# Crossover from surface melting to volume melting

A crystalline film held above its melting temperature can melt by two routes. Flat melt fronts can run inward from its two faces (**surface melting**), and liquid nuclei can appear and grow in its interior (**volume melting**). We derive the share of the film that each route melts, the thickness at which the shares are equal, and the superheating at which a film of given thickness passes from one route to the other.

## Premises

- **P1, geometry.** The film occupies $0<z<d$ and is unbounded laterally. Solid and liquid have the same density, so melting causes neither strain nor flow.
- **P2, temperature.** The laser pulse is represented by a step. At $t=0$ the lattice is brought to a uniform temperature $T$ above the melting temperature $T_m$, and it stays there until melting is complete. The latent heat is therefore supplied to the interfaces as fast as they consume it. The superheating is $\Delta T=T-T_m$.
- **P3, faces.** A flat melt front starts from each face at $t=0$, without a barrier.
- **P4, nucleation.** Liquid nuclei appear in the solid independently and at random, at a constant rate $J$ per unit solid volume and unit time. They start as points.
- **P5, growth.** Every solid–liquid interface advances along its normal at the same constant speed $v$, whatever its orientation or curvature.

Steps 1 to 6 hold under P1 to P5. Volume fractions are averages over the random positions and birth times of the nuclei.

## Step 1. When a given point melts

Let $\zeta=\min(z,\,d-z)$ be the depth of a point $\mathbf r$ below the nearer face. By P3 and P5, a flat front reaches this point at the time $\zeta/v$. The greatest depth is $d/2$, so without nucleation the two fronts meet and finish the film at

$$t_s=\frac{d}{2v}. \tag{1}$$

A nucleus born at the position $\mathbf r'$ and the time $t'$ grows as a sphere of radius $v(t-t')$. It reaches $\mathbf r$ at the time $t'+|\mathbf r-\mathbf r'|/v$. The point melts at the earliest of all these arrival times, taken over the two faces and all nuclei.

Nuclei are born in the solid, whose extent depends on all earlier nuclei. We remove this dependence as follows. Suppose that $\mathbf r'$ is already liquid at $t'$, because some source reached it at a time $t_1\le t'$. By the triangle inequality, that source reaches any other point $\mathbf r$ no later than

$$t_1+\frac{|\mathbf r-\mathbf r'|}{v}\le t'+\frac{|\mathbf r-\mathbf r'|}{v}.$$

A fictitious nucleus placed in the liquid at $(\mathbf r',t')$ thus arrives nowhere ahead of the real source. It changes neither the time at which a point melts nor the route by which it melts. We may therefore let nucleation events occur at the rate $J$ throughout the film, in solid and liquid alike. These events form a Poisson process of constant density in space and time.

## Step 2. The probability of escaping all nuclei

An event at time $t'$ has reached $\mathbf r$ by the time $t$ if it lies within the distance $v(t-t')$ of $\mathbf r$. Take a point with $\zeta\ge vt$, so that all these spheres lie inside the film. The mean number of events that have reached it is

$$N(t)=J\int_0^t\frac{4\pi}{3}v^3(t-t')^3\,dt'=\frac{\pi}{3}Jv^3t^4. \tag{2}$$

Divide this region of space and time into small cells with mean counts $\delta N_i$. The cells are independent, and each is empty with probability $1-\delta N_i$ to first order. The probability that all are empty is $\prod_i(1-\delta N_i)$, which tends to $e^{-N}$ as the cells shrink.

Define the nucleation time $\tau$ and the distance $\ell$ that an interface travels in that time:

$$\tau=\left(\frac{3}{\pi Jv^3}\right)^{1/4},\qquad \ell=v\tau=\left(\frac{3v}{\pi J}\right)^{1/4}. \tag{3}$$

Then $N=(t/\tau)^4$, and the probability that no nucleus has reached the point is

$$P(t)=e^{-(t/\tau)^4}. \tag{4}$$

## Step 3. Comparing the two time scales

In an unbounded solid, Eq. (4) applies to every point, and the molten fraction is $1-P(t)$. This is the Kolmogorov–Johnson–Mehl–Avrami law. Setting $P=1/2$ gives the time in which nucleation melts half the volume:

$$t_h=(\ln 2)^{1/4}\,\tau=\left(\frac{3\ln 2}{\pi Jv^3}\right)^{1/4}. \tag{5}$$

The time $t_s$ is proportional to $d$, while $t_h$ does not depend on $d$. The two are equal at the thickness

$$d_h=2vt_h=2\left(\frac{3v\ln 2}{\pi J}\right)^{1/4}. \tag{6}$$

In a film of this thickness, a point of the midplane has the probability $1/2$ of being melted by a nucleus before the flat fronts arrive. Points nearer to a face are reached sooner by a flat front and have a smaller probability. To find the share of each route we must therefore average over depth.

## Step 4. Both routes acting together

A point is solid at time $t$ when two conditions hold: no flat front has reached it, $\zeta>vt$, and no nucleus has reached it. The first condition is the one under which Eq. (2) was derived. Equation (4) therefore applies without any boundary correction to every point that the flat fronts have not yet reached.

These points make up the fraction $(d-2vt)/d=1-t/t_s$ of the film. The solid fraction is thus

$$S(t)=\left(1-\frac{t}{t_s}\right)e^{-(t/\tau)^4},\qquad 0\le t\le t_s, \tag{7}$$

and $S=0$ afterwards. With time measured in units of $\tau$, the course of melting depends on one dimensionless number,

$$x=\frac{t_s}{\tau}=\frac{d}{2\ell},\qquad x^4=\frac{\pi Jd^4}{48\,v}. \tag{8}$$

We count a point as surface-melted if a flat front is the first to reach it. At depth $\zeta$ this happens with the probability $P(\zeta/v)=e^{-(\zeta/\ell)^4}$. Averaging over depth, with $u=\zeta/\ell$, gives the surface-melted share

$$f_s=\frac{2}{d}\int_0^{d/2}e^{-(\zeta/\ell)^4}d\zeta=\frac1x\int_0^x e^{-u^4}du=\frac{\gamma(\tfrac14,x^4)}{4x}. \tag{9}$$

The last form follows from the substitution $w=u^4$. Here $\gamma(a,y)=\int_0^y w^{a-1}e^{-w}dw$ is the lower incomplete gamma function.

The volume-melted share $f_v$ can be found separately. By Eq. (4), a point that is still solid is reached by a nucleus at the rate $-\dot P/P=4t^3/\tau^4$. We multiply this rate by $S(t)$ and integrate over time, now with $u=t/\tau$:

$$f_v=\int_0^x\left(1-\frac ux\right)4u^3e^{-u^4}du=1-\frac1x\int_0^x e^{-u^4}du. \tag{10}$$

The second form follows on integrating by parts, with $4u^3e^{-u^4}=-d(e^{-u^4})/du$. Hence $f_s+f_v=1$, and the two shares account for the whole film.

## Step 5. The crossover thickness

Differentiating Eq. (9) gives

$$\frac{df_s}{dx}=\frac{e^{-x^4}-f_s}{x}<0.$$

The sign follows because $f_s$ is the mean of a decreasing function over $0<u<x$ and so exceeds the value of that function at $u=x$. The surface share falls steadily as the film gets thicker.

**Thin films.** Expanding the exponential in Eq. (10) and integrating term by term gives

$$f_v=\frac{x^4}{5}-\frac{x^8}{18}+\dots \tag{11}$$

To leading order $f_v=\pi Jd^4/(240\,v)$, and surface melting prevails for $x\ll1$.

**Thick films.** Taken to infinity, the integral in Eq. (9) equals $\Gamma(1/4)/4=\Gamma(5/4)$. We can therefore write

$$f_s=\frac{\Gamma(5/4)-R(x)}{x},\qquad R(x)=\int_x^\infty e^{-u^4}du. \tag{12}$$

Inserting the factor $u^3/x^3\ge1$ under the last integral bounds the remainder:

$$0<R(x)<\frac{e^{-x^4}}{4x^3}. \tag{13}$$

For $x\gg1$ each face therefore melts a layer of mean depth $f_s\,d/2\to\Gamma(5/4)\,\ell$, independent of the thickness. Nuclei melt the rest.

**Equal shares.** Since $f_s$ falls steadily from 1 to 0, the equation $f_s=1/2$ has one root $x_c$. By Eq. (12) it satisfies

$$x_c=2\Gamma(5/4)-2R(x_c).$$

Numerical solution gives $x_c=$ 1.8128. By Eq. (13), this differs from $2\Gamma(5/4)$ by less than 1.7 × 10⁻⁶. The crossover thickness is

$$\boxed{\,d_c=2x_c\left(\frac{3v}{\pi J}\right)^{1/4}=\frac{x_c}{(\ln2)^{1/4}}\,d_h\,} \tag{14}$$

and the ratio $d_c/d_h$ is 1.99. Surface melting takes the larger share for $d<d_c$, and volume melting for $d>d_c$.

The thickness $d_h$ corresponds to $x=(\ln2)^{1/4}$, so that $d/d_h=x/(\ln2)^{1/4}$ in general. Equation (9) then gives these landmarks:

| Volume share $f_v$ | $x$ | $d/d_h$ |
|---|---|---|
| 1/10 | 0.874 | 0.958 |
| 0.116 | 0.912 | 1 |
| 1/2 | 1.81 | 1.99 |
| 9/10 | 9.06 | 9.93 |

A simple bound follows as well. The number $\Gamma(5/4)=$ 0.9064 is smaller than $(\ln2)^{1/4}=$ 0.9124, and $R$ is positive. Equation (12) therefore implies, for every thickness,

$$f_s<\frac{d_h}{d}. \tag{15}$$

**Volume melting prevails for $d$ well above $d_h=2[3v\ln2/(\pi J)]^{1/4}$**, in the precise sense that the faces melt less than the fraction $d_h/d$ of the film.

## Step 6. The mean melting time

The fraction of the film that melts between $t$ and $t+dt$ is $-\dot S\,dt$. The mean time at which a point melts is therefore $\bar t=-\int_0^{t_s}t\,\dot S\,dt$. Integration by parts, with $S(t_s)=0$, turns this into $\int_0^{t_s}S\,dt$. Inserting Eq. (7) gives

$$\bar t=\tau\int_0^x\left(1-\frac ux\right)e^{-u^4}du=\tau\left[\frac{\gamma(\tfrac14,x^4)}{4}-\frac{\sqrt\pi\,\operatorname{erf}(x^2)}{4x}\right]. \tag{16}$$

The first term is the integral of Eq. (9), and the second follows from the substitution $w=u^2$.

For $x\ll1$ the bracket approaches $x-x/2$, so $\bar t\to d/(4v)$. For $x\gg1$ it approaches $\Gamma(5/4)$, so $\bar t\to\Gamma(5/4)\,\tau$. At fixed temperature the melting time thus grows in proportion to the thickness in the surface regime and levels off in the volume regime.

## Step 7. The crossover superheating

To turn Eq. (14) into a condition on temperature we need $J(T)$ and $v(T)$. We add three premises.

- **P6, driving force.** The latent heat per unit volume $L$ and the entropy of melting per unit volume $L/T_m$ do not depend on temperature.
- **P7, nucleation rate.** The rate is $J=J_0\,e^{-\Delta G^*/k_BT}$ with a constant prefactor $J_0$. The barrier $\Delta G^*$ is that of a liquid sphere with a sharp interface of constant free energy $\sigma$ per unit area. The size of this sphere enters the barrier, while the growth geometry remains that of P4 and P5.
- **P8, interface speed.** The speed is $v=\mu\,\Delta T$ with a constant kinetic coefficient $\mu$.

By P6, melting a unit volume lowers the free energy by

$$\Delta g=\frac{TL}{T_m}-L=\frac{L\,\Delta T}{T_m}.$$

Forming a liquid sphere of radius $r$ then costs

$$\Delta G(r)=4\pi r^2\sigma-\frac{4\pi}{3}r^3\Delta g.$$

The derivative $8\pi r\sigma-4\pi r^2\Delta g$ vanishes at $r^*=2\sigma/\Delta g$, where $\Delta G$ has its maximum $\Delta G^*=16\pi\sigma^3/(3\Delta g^2)$. The barrier in units of $k_BT$ is

$$B(T)=\frac{\Delta G^*}{k_BT}=\frac{16\pi\sigma^3T_m^2}{3L^2k_BT\,\Delta T^2}. \tag{17}$$

Substituting $J=J_0e^{-B}$ and $v=\mu\Delta T$ in Eq. (8) gives

$$x^4=\frac{\pi J_0d^4}{48\,\mu\,\Delta T}\,e^{-B(T)}. \tag{18}$$

The crossover temperature $T_c=T_m+\Delta T_c$ of a film of thickness $d$ follows on setting $x=x_c$:

$$B(T_c)=\ln\frac{\pi J_0d^4}{48\,x_c^4\,\mu\,\Delta T_c}. \tag{19}$$

Equation (17) gives $dB/dT=-B\,(2/\Delta T+1/T)$. The logarithmic slope of $x$ at fixed thickness is therefore

$$\kappa=\frac{\partial\ln x}{\partial T}=\frac14\left(\frac{2B-1}{\Delta T}+\frac BT\right). \tag{20}$$

The barrier $B$ falls steadily with temperature, so the condition $B\ge1/2$ defines one temperature interval starting at $T_m$. In that interval $\kappa$ is positive, and $x$ rises from zero. Equation (19) has at most one root there, with surface melting prevailing below it and volume melting above it.

Along the crossover $x$ is constant, and $x$ is proportional to $d$ at fixed temperature. Hence $d(\ln d)+\kappa\,dT_c=0$, or

$$\frac{dT_c}{d(\ln d)}=-\frac1\kappa. \tag{21}$$

A thicker film crosses over at a lower superheating.

## Numerical illustration: a silicon membrane 100 nm thick

We represent the membrane by a model that obeys P1 to P8, with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| Melting temperature $T_m$ | 1700 K |
| Latent heat $L$ | 4000 J/cm³ |
| Interface free energy $\sigma$ | 0.3 J/m² |
| Kinetic coefficient $\mu$ | 0.2 m/(s K) |
| Number density of atoms $n$ | 50 nm⁻³ |

For the prefactor we assume one attempt per atom at the Debye frequency, $J_0=nk_B\Theta_D/h$, where $h$ is Planck's constant. The compiled Debye temperature of silicon, $\Theta_D=$ 645 K (Råsander 2015), gives $J_0=$ 6.72 × 10⁴¹ m⁻³ s⁻¹. Holding the temperature constant, as P2 requires, takes a latent heat per unit area of $Ld=$ 40 mJ/cm². All results below belong to this model and are not material data for silicon.

Equations (1), (5), (6), (9), (16) and (17) give the following at four superheatings.

| $\Delta T$ (K) | $v$ (m/s) | $J$ (m⁻³ s⁻¹) | $t_s$ (ps) | $t_h$ (ps) | $d_h$ (nm) | $f_v$ | $\bar t$ (ps) |
|---|---|---|---|---|---|---|---|
| 300 | 60 | 3.53 × 10²⁷ | 833 | 5430 | 651 | 7.70 × 10⁻⁵ | 417 |
| 340 | 68 | 8.47 × 10³⁰ | 735 | 706 | 96.0 | 0.132 | 350 |
| 380 | 76 | 1.86 × 10³³ | 658 | 169 | 25.6 | 0.745 | 145 |
| 420 | 84 | 9.00 × 10³⁴ | 595 | 59.4 | 9.97 | 0.901 | 55.8 |

From the first row to the last, $v$ rises by a factor of 1.40 and $J$ by a factor of 2.55 × 10⁷, so the change of regime is driven by the nucleation rate. In the second row $t_h$ is already shorter than $t_s$, yet the faces still melt the larger share, because the thickness lies between $d_h$ and $d_c$.

Solving Eq. (19) gives the crossover superheating $\Delta T_c=$ 358 K. At this point the barrier is $B=$ 22.5, the nucleation rate is 1.18 × 10³² m⁻³ s⁻¹ and the interface speed is 71.6 m/s. The critical radius is $r^*=$ 0.713 nm and the growth length is $\ell=$ 27.6 nm. The flat fronts alone would need $t_s=$ 699 ps, nucleation alone would melt half the volume in $t_h=$ 352 ps, and together they give a mean melting time of 255 ps. By Eq. (21), the crossover temperature falls with thickness at a local rate of 29.9 K per unit of $\ln d$.

Solving Eq. (18) for the values of $x$ listed in Step 5 shows that the volume share is 1/10 at a superheating of 338 K and 9/10 at 420 K. The model membrane thus passes from surface melting to volume melting within a window of 82 K, with equal shares at 358 K above its melting temperature.

The plot below shows the volume share $f_v$ from Eqs. (10) and (18) against the superheating, for this membrane and for films 20 nm and 1000 nm thick with the same model parameters. Each curve rises from surface melting to volume melting and passes through $f_v=1/2$ at the crossover superheating of its film. The thicker the film, the lower this superheating and the narrower the window in which the route changes.

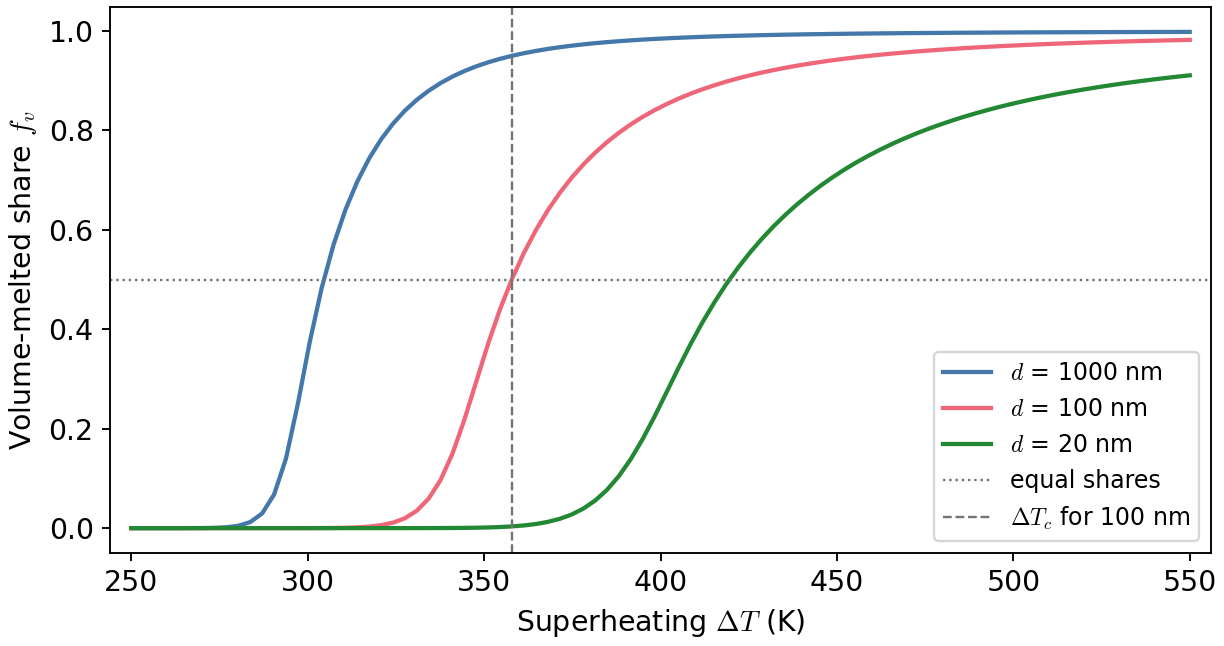

